\textbf{Lecturer.} A grating sensor is patterned in $N$ interleaved passes. Each pass writes lines at pitch $P$, and successive passes are shifted by $P/N$, so the finished pitch is $P/N$. With $m$ lines from each pass, a die carries $mN$ lines. Processing the die costs $C_0+cN$, with $c/C_0=0.5$. Each pass spoils the die with probability $p=3$ percent, independently of the others. Every die receives all $N$ passes, and a spoiled die supplies no good line. The quantities $m$, $C_0$, $c$ and $p$ do not depend on $N$, and $N$ is at least 1.

Now change one thing at a time:
\begin{enumerate}
\item[(a)] the loss per pass rises to 3.5 percent;
\item[(b)] the loss per pass rises to 6 percent;
\item[(c)] the pass cost $c$ is halved;
\item[(d)] the base cost $C_0$ is doubled;
\item[(e)] a final test is added, free of charge, which a die passes with probability 80 percent whatever $N$ is.
\end{enumerate}
In each case, which way does the cheapest number of passes move, which way does the cost per good line move, and by how much?

\textbf{Student.} I don't yet see why there is a cheapest number. A pass adds $m$ lines and loses 3 percent of the dies. Why isn't that a bargain every time?

\textbf{Lecturer.} Because the $m$ lines are a shrinking fraction of what the die already has, while the loss stays the same fraction. Write the yield of one pass as $y=1-p=e^{-L}$, so $L=-\ln(1-p)=0.0305$. The expected number of good lines per processed die is $mNe^{-LN}$. With $r=c/C_0$, the cost per good line, meaning expected cost divided by expected good lines, is
\begin{equation}
k(N)=\frac{C_0+cN}{mN\,e^{-LN}}=\frac{C_0}{m}\,\frac{(1+rN)\,e^{LN}}{N}.
\label{eq:k}
\end{equation}
Treat $N$ as continuous and differentiate the logarithm:
\begin{equation}
\frac{d\ln k}{dN}=\frac{r}{1+rN}+L-\frac1N=L-\frac{1}{N(1+rN)}.
\label{eq:slope}
\end{equation}
The product $N(1+rN)$ grows steadily from zero without bound. The slope is therefore negative at small $N$, crosses zero once and stays positive. The crossing is the minimum, and it obeys
\begin{equation}
L N^*(1+rN^*)=1 .
\label{eq:cond}
\end{equation}
The positive root of this quadratic is
\begin{equation}
N^*=\frac{\sqrt{C_0^2+4cC_0/L}-C_0}{2c}=\frac{\sqrt{1+4r/L}-1}{2r}.
\label{eq:nstar}
\end{equation}
For the unchanged process it gives $N^*=7.16$.

\textbf{Student.} Nobody can run a fraction of a pass. Do I just round?

\textbf{Lecturer.} Compare the two neighbouring integers. Since $k$ falls up to $N^*$ and rises after it, the best integer is one of them. The comparison has a compact form. From the cost formula,
\begin{equation}
\frac{k(N+1)}{k(N)}=\frac{1}{y}\,\frac{N\,[1+r(N+1)]}{(N+1)(1+rN)}
=\frac{1}{1-p}\left[1-\frac{1}{(N+1)(1+rN)}\right],
\label{eq:ratio}
\end{equation}
because $(N+1)(1+rN)$ exceeds $N[1+r(N+1)]$ by exactly 1. One more pass lowers the cost per good line if
\begin{equation}
(N+1)(1+rN)<\frac1p .
\label{eq:test}
\end{equation}
Here $1/p=33.3$. Going from 6 to 7 passes, the left side is 28, so the seventh pass pays. Going from 7 to 8 it is 36, so the eighth does not. The best integer is $n=7$.

\textbf{Student.} The eighth pass still gives me more good lines, doesn't it?

\textbf{Lecturer.} It does. It multiplies the expected good lines per die by $(8/7)(1-p)=1.109$. But it multiplies the cost of the die by 1.111, which is larger. You get more good lines, each at a higher price.

\textbf{Student.} Fine. For the changes, I could put new numbers into the formula and read off the answer. What is there to reason about?

\textbf{Lecturer.} The sign, and limits on the size, before you touch the square root. Put $s=rN^*$, take the logarithm of condition (\ref{eq:cond}) and differentiate:
\begin{equation}
d\ln L+d\ln N^*+\frac{s}{1+s}\left(d\ln r+d\ln N^*\right)=0 .
\end{equation}
Solving for $d\ln N^*$ gives
\begin{equation}
d\ln N^*=-a\,d\ln L-b\,d\ln r,\qquad
a=\frac{1+s}{1+2s},\quad b=\frac{s}{1+2s}.
\label{eq:sens}
\end{equation}
Both coefficients are positive, so more loss or dearer passes mean a smaller $N^*$. Also $a$ lies between $1/2$ and 1, and $b$ between 0 and $1/2$. At the starting point $a=0.561$ and $b=0.439$.

\textbf{Student.} Those are slopes at one point. You are about to double things.

\textbf{Lecturer.} Then we need to know how the slopes drift. Multiplying condition (\ref{eq:cond}) by $r/L$ gives $s(1+s)=r/L$. So $s$ falls when $L$ rises or $r$ falls. A smaller $s$ makes $a$ larger and $b$ smaller. That turns the starting slopes into one-sided limits for large changes.

For the cost there is a second tool. Let primes mark the changed process, with best integer $n'$. Each process is cheapest at its own best integer, so $k'(n')\le k'(n)$ and $k(n)\le k(n')$. Hence
\begin{equation}
\frac{k'(n')}{k(n')}\le\frac{k'(n')}{k(n)}\le\frac{k'(n)}{k(n)} .
\label{eq:bracket}
\end{equation}
The right-hand end is the cost factor if you leave the number of passes alone. Try (a).

\textbf{Student.} Loss goes up, so $N^*$ goes down, so I run fewer passes.

\textbf{Lecturer.} The first two steps hold. The third needs the integer test. Seven passes stay best as long as the seventh pays and the eighth does not:
\begin{equation}
\frac{1}{8(1+7r)}<p<\frac{1}{7(1+6r)} .
\end{equation}
That is the window from 2.78 to 3.57 percent. The new loss is inside it.

\textbf{Student.} So the response is zero?

\textbf{Lecturer.} For the number of passes, yes. The calculation gives $N^*=6.56$, down from 7.16, and the best integer is still 7. The cost does respond. With $n'=n$ the two ends of (\ref{eq:bracket}) coincide, and the factor is $(y/y')^{7}=1.037$, a rise of 3.68 percent.

\textbf{Student.} Then (b) should be simple. Double the loss, halve the passes.

\textbf{Lecturer.} Put limits on $N^{*\prime}$ first. Doubling $p$ multiplies $L$ by 2.03. Since $a$ starts at 0.561 and grows as the loss rises, but stays below 1, we have
\begin{equation}
N^*\,\frac{L}{L'}<N^{*\prime}<N^*\left(\frac{L}{L'}\right)^{a}.
\end{equation}
The new optimum must lie between 3.53 and 4.81. As for the cost, keeping 7 passes would multiply it by $(y/y')^7=1.25$, so the rise is at most 24.6 percent.

\textbf{Student.} Now I calculate. The formula gives $N^{*\prime}=4.77$. In the integer test $1/p$ is now 16.7. From 4 to 5 the left side is 15, and from 5 to 6 it is 21. So 5 passes.

\textbf{Lecturer.} And the cost per good line rises by 19.9 percent. Dropping two passes recovers part of the damage, but not all of it: more loss raises $k$ at every $N$, so it raises the minimum too.

\textbf{Student.} For (c), passes at half price. I want more of them, and by your limits $N^*$ grows by less than $\sqrt2$.

\textbf{Lecturer.} You can do better. Halving $c$ halves $r$, and $b$ shrinks from its starting value on the way. So $N^{*\prime}$ lies between $N^*$ and $2^{b}N^*=9.71$. With 7 passes kept, the cost factor would be $(1+7r/2)/(1+7r)=0.611$, so the saving is at least 38.9 percent.

\textbf{Student.} The formula gives 9.63. From 9 to 10 passes the test has 32.5 on the left, just under 33.3, and from 10 to 11 it has 38.5. So 10 passes, and the cost per good line falls by 40.3 percent.

\textbf{Lecturer.} Now (d), the doubled base cost.

\textbf{Student.} Here I would be careful. The die is worth more before patterning starts, so spoiling it hurts more. Shouldn't I expose it to fewer risky passes?

\textbf{Lecturer.} Look at what one more pass does in relative terms. The risk divides the expected good lines by $1/y$, whatever the die cost. The price of the pass is the fraction $c/(C_0+cN)$ of the die cost so far, and that fraction falls when $C_0$ rises. The gain in lines, $(N+1)/N$, is unchanged. So the risk weighs the same, the pass weighs less, and more passes pay.

\textbf{Student.} And in the formula?

\textbf{Lecturer.} $N^*$ depends on the costs through $r=c/C_0$ alone. Doubling $C_0$ halves $r$, just as halving $c$ did. The answer is again $N^{*\prime}=9.63$ and 10 passes.

\textbf{Student.} Then the cost per good line falls as in (c)?

\textbf{Lecturer.} No. The prefactor $C_0/m$ in (\ref{eq:k}) has doubled. A larger $C_0$ raises $k$ at every $N$, so the minimum rises. Keeping 7 passes would give the factor $(2+7r)/(1+7r)=1.22$. With 10 passes the factor is 1.19, a rise of 19.3 percent. Cases (c) and (d) share the same number of passes and have opposite effects on cost.

The plot below shows the cost per good line against $N$, drawn as continuous, for the unchanged process with $c/C_0=0.5$ and $p=3$ percent and for changes (b), (c) and (d), each made alone. All costs are relative to the unchanged process at 7 passes, and the dots mark the best integers. The dot moves left and up in (b), while in (c) and (d) it moves right by the same amount, down in one case and up in the other.

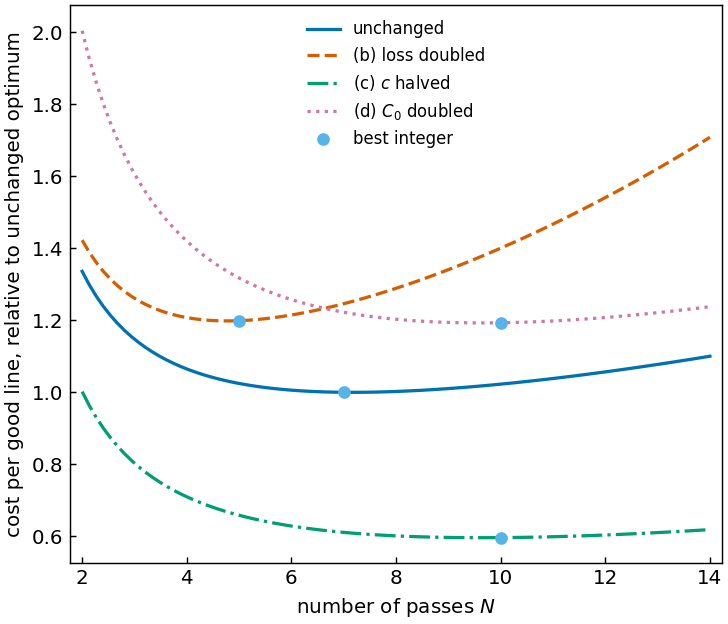

\textbf{Student.} Last one. The final test in (e) throws away 20 percent of the dies that reach it intact. That is far more than one pass loses. Surely it moves the optimum.

\textbf{Lecturer.} Write $Y$ for its pass probability. The cost becomes $k(N)/Y$. Since $Y$ does not contain $N$, the slope (\ref{eq:slope}) is unchanged, and so is every ratio $k(N+1)/k(N)$. The best number stays at 7, and the cost per good line is multiplied by $1/Y=1.25$. What counts for the number of passes is the loss that each further pass adds.

\textbf{Student.} So the collected answers are these, with the cost per good line relative to the unchanged process:

\begin{center}
\begin{tabular}{lccc}
Change & $N^*$ & Best integer & Cost factor \\
\hline
None & 7.16 & 7 & 1 \\
(a) loss 3.5 percent & 6.56 & 7 & 1.04 \\
(b) loss 6 percent & 4.77 & 5 & 1.20 \\
(c) $c$ halved & 9.63 & 10 & 0.597 \\
(d) $C_0$ doubled & 9.63 & 10 & 1.19 \\
(e) final test added & 7.16 & 7 & 1.25 \\
\end{tabular}
\end{center}